# Drift velocity of ion-beam ripples

A tilted surface under an ion beam recedes at a rate that depends on its local angle. The two flanks of a ripple therefore recede at different rates, and the ripple travels. The derivation below gives the velocity of this drift, the angle at which it reverses, and the motion seen in two viewing directions.

## Premises and conventions

The mean surface is the plane $z=\text{const}$, with the solid below it. The beam lies in the $xz$ plane and makes the angle $\theta$ with the $z$ axis, where $0<\theta<\pi/2$. Its direction of travel is

$$\mathbf d=(\sin\theta,\,0,\,-\cos\theta),$$

so the projected beam points along $+x$. A positive drift velocity $c$ means motion along the projected beam.

1. **Flux.** The beam is parallel, uniform and steady. $J$ is the number of ions per time through unit area perpendicular to the beam. A rastered beam is replaced by its time average.
2. **Yield.** A flat surface at local incidence angle $\varphi$ loses $Y(\varphi)$ atoms per ion. $Y$ is positive and smooth, and depends on no other property of the orientation. Each lost atom removes the volume $1/n$. Implanted ions add no volume, and ejected atoms do not return.
3. **Shape.** The surface is $z=h(x,t)$, so the ripple wavevector lies along the projected beam. The slope $p=\partial h/\partial x$ is small and satisfies $p>-\cot\theta$.
4. **Bending.** A curved surface has additional contributions to $\partial h/\partial t$ that are linear in the second, third and fourth derivatives of $h$. Their coefficients $a_2,a_3,a_4$ depend smoothly on $\theta$ but not on position or wavelength.

The condition on $p$ excludes shadows. Followed upstream from a surface point, a beam ray rises by $\cot\theta$ per unit horizontal distance. Going upstream, the surface rises by less than this, so it never meets the ray again.

Define

$$V(\varphi)=\frac{J}{n}\,Y(\varphi)\cos\varphi .$$

This is the speed at which a flat surface recedes along its own normal: $J\cos\varphi$ ions arrive per unit surface area and time, and each removes the volume $Y/n$.

## Step 1: the local angle

Let $\alpha=\arctan p$ be the inclination of the surface. Its outward unit normal is $\mathbf m=(-\sin\alpha,0,\cos\alpha)$. Hence

$$\cos\varphi=-\mathbf d\cdot\mathbf m=\sin\theta\sin\alpha+\cos\theta\cos\alpha=\cos(\theta-\alpha).$$

For small slopes $\theta-\alpha$ is positive, so $\varphi=\theta-\alpha$. A flank that rises along $+x$ faces the beam and has the smaller incidence angle.

## Step 2: the height equation

Take a strip of horizontal width $dx$ and unit length along $y$. Its surface area is $dx/\cos\alpha$, and it loses volume at the rate $V(\varphi)\,dx/\cos\alpha$. The same loss equals $-(\partial h/\partial t)\,dx$. For a plane surface, therefore,

$$\frac{\partial h}{\partial t}=-\frac{V(\theta-\alpha)}{\cos\alpha}.$$

With the bending terms of premise 4,

$$\frac{\partial h}{\partial t}=-\frac{V(\theta-\alpha)}{\cos\alpha}
+a_2\frac{\partial^2h}{\partial x^2}
+a_3\frac{\partial^3h}{\partial x^3}
+a_4\frac{\partial^4h}{\partial x^4}.$$

The added terms vanish on a tilted plane, so they leave the dependence on slope unchanged.

## Step 3: small slopes

Use $\alpha=p+O(p^3)$ and $1/\cos\alpha=1+p^2/2+O(p^4)$. A prime denotes a derivative with respect to angle, in radians. Taylor expansion gives

$$V(\theta-\alpha)=V(\theta)-V'(\theta)\,p+\tfrac12V''(\theta)\,p^2+O(p^3),$$

and multiplication by $1/\cos\alpha$ gives

$$-\frac{V(\theta-\alpha)}{\cos\alpha}
=-V(\theta)+V'(\theta)\,p-\tfrac12\left[V(\theta)+V''(\theta)\right]p^2+O(p^3).$$

The quadratic term is small beside the linear one if

$$\frac{|V+V''|\,|p|}{2|V'|}\ll1 .$$

This is the meaning of a "small" ripple for $V'\neq0$. Write $h=-V(\theta)t+\eta(x,t)$ and keep terms linear in $\eta$:

$$\frac{\partial\eta}{\partial t}=V'(\theta)\frac{\partial\eta}{\partial x}
+a_2\frac{\partial^2\eta}{\partial x^2}
+a_3\frac{\partial^3\eta}{\partial x^3}
+a_4\frac{\partial^4\eta}{\partial x^4}.$$

## Step 4: long wavelengths

Insert a mode $\eta\propto e^{ikx+\sigma t}$ with $k=2\pi/\lambda$, where $\lambda$ is the wavelength. Each derivative $\partial/\partial x$ becomes a factor $ik$, so

$$\sigma=-a_2k^2+a_4k^4+i\left(V'k-a_3k^3\right).$$

The real part changes the amplitude. The imaginary part moves the phase: the real mode is

$$\eta=A\,e^{(-a_2k^2+a_4k^4)t}\cos\!\left[kx+(V'k-a_3k^3)t\right].$$

A crest keeps the bracket constant. Its velocity is therefore

$$c(k)=-V'(\theta)+a_3k^2 .$$

In the long-wave limit $k\to0$, this becomes

$$\boxed{\,c=-V'(\theta)=-\frac{J}{n}\left[Y'(\theta)\cos\theta-Y(\theta)\sin\theta\right]\,}$$

If $V'>0$, the ripple moves against the projected beam at speed $V'$. If $V'<0$, it moves along the projected beam at speed $|V'|$.

The sign has a direct reading. The upstream flank of a crest faces the beam and has the smaller incidence angle. If $V$ increases with angle, this flank loses height more slowly than the downstream flank. The crest then shifts upstream.

## Step 5: the reversal angle

Let $V$ have a maximum at $\theta^*$, inside the interval $0<\theta<\pi/2$, with $V''(\theta^*)<0$. Then $V'$ passes from positive to negative at $\theta^*$, and the long-wave drift reverses there. Setting the bracket in the boxed result to zero gives

$$Y'(\theta^*)=Y(\theta^*)\tan\theta^*>0 .$$

The yield is still rising at the reversal. If $Y$ rises to a single maximum at $\theta_Y$ and then falls, it follows that $\theta_Y>\theta^*$.

At a fixed nonzero $k$, reversal requires $V'(\theta)=a_3k^2$. Expansion about $\theta^*$ gives the leading shift of the reversal angle,

$$\delta\theta=\frac{a_3(\theta^*)\,k^2}{V''(\theta^*)},$$

which vanishes as $k\to0$.

## Step 6: what the microscope image shows

The velocity $c$ is measured along $x$, the direction of the mean surface. A view along the $z$ axis shows it directly, because vertical recession does not shift the image in that view.

A view along the ion beam is different. Let the image be a parallel projection along $\mathbf d$, with positions referred to a mark that does not erode. The image coordinate perpendicular to the beam is

$$\xi=x\cos\theta+z\sin\theta .$$

To leading order for small, long ripples, the profile translates with velocity components $-V'$ along $x$ and $-V$ along $z$. Its image velocity is

$$w=-V'\cos\theta-V\sin\theta .$$

Substitute $V'=(J/n)(Y'\cos\theta-Y\sin\theta)$ and $V=(J/n)Y\cos\theta$. The terms in $Y$ cancel:

$$w=-\frac{J}{n}\,Y'(\theta)\cos^2\theta .$$

The drift along the surface reverses at the maximum of $V$, while the motion in the beam-view image reverses at the maximum of $Y$. At angles where $V'<0$ and $Y'>0$, the two have opposite signs: $c>0$ and $w<0$. A drift measured in the beam view must therefore be corrected for recession before it is compared with $-V'$:

$$c=\frac{w+V\sin\theta}{\cos\theta}.$$

## Numerical illustration: a silicon model under Ga$^+$

Consider a model of silicon under 30 keV Ga$^+$ ions. A beam current of 1 nA is rastered over a square whose side, measured perpendicular to the beam, is 10 µm. For singly charged ions, the current divided by the elementary charge and the area gives $J=$ 6.24 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

The atomic density is assumed to be $n=$ 5 × 10²² cm$^{-3}$. The yield at this ion energy is assumed to follow

$$Y(\theta)=Y_0\,u^{f}e^{-g(u-1)},\qquad u=\frac1{\cos\theta},$$

with assumed parameters $Y_0=$ 2.5, $f=$ 2 and $g=$ 0.4. The bending terms are set to zero. The results below belong to this model.

Since $du/d\theta=u\tan\theta$, differentiation gives

$$V'=V\tan\theta\,(f-1-gu),\qquad Y'=Y\tan\theta\,(f-gu).$$

Both maxima follow from the brackets:

$$\cos\theta^*=\frac{g}{f-1},\qquad \cos\theta_Y=\frac gf .$$

The surface drift reverses at $\theta^*=$ 66.4°, and the beam-view motion reverses at $\theta_Y=$ 78.5°.

Now take a ripple of wavelength 200 nm and amplitude 0.5 nm, and compare two tilts:

| Quantity | Tilt 45° | Tilt 72° |
|---|---:|---:|
| Recession speed $V$ (nm/s) | 3.74 | 4.13 |
| Surface drift $c$ (nm/s) | −1.62 | 3.74 |
| Beam-view velocity $w$ (nm/s) | −3.79 | −2.77 |
| Time to drift one wavelength along the surface (s) | 123 | 53.5 |
| Largest ratio of quadratic to linear slope term | 0.0270 | 0.117 |

The last row uses the steepest slope, $2\pi A/\lambda$, with $A$ the amplitude. Both ratios are below one fifth.

At the smaller tilt, the ripple moves against the projected beam in both descriptions. At the larger tilt, which lies between $\theta^*$ and $\theta_Y$, it moves along the projected beam on the surface, yet its beam-view image still moves the opposite way.

Compared with the surface drift $c$, the beam-view velocity $w$ changes sign at a larger tilt, at $\theta_Y=$ 78.5° instead of $\theta^*=$ 66.4°. Both velocities are plotted against $\theta$ for the silicon model, with the flux fixed at $J=$ 6.24 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and with $n=$ 5 × 10²² cm$^{-3}$, $Y_0=$ 2.5, $f=$ 2 and $g=$ 0.4. Between the two marked angles the curves lie on opposite sides of zero.

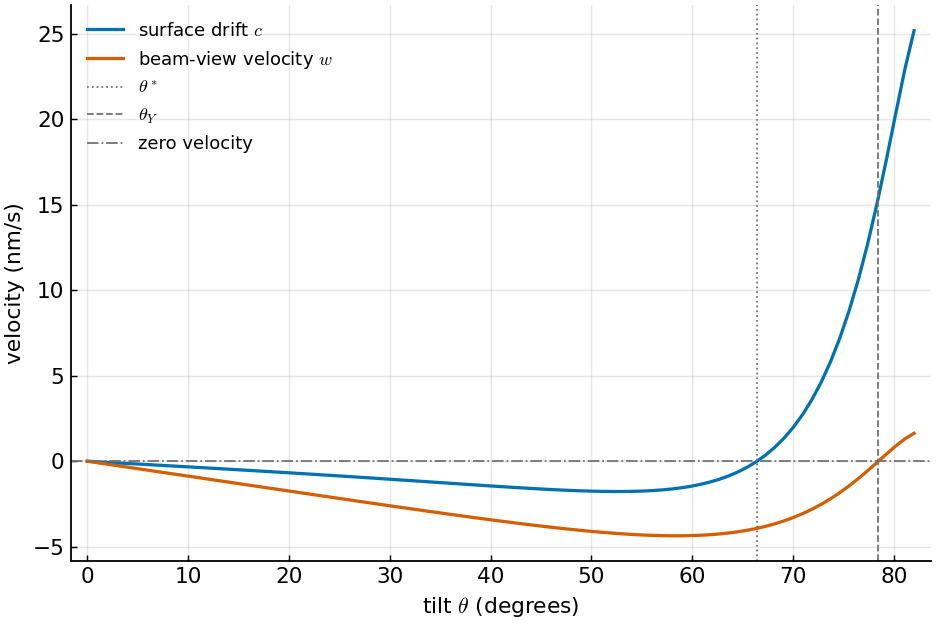

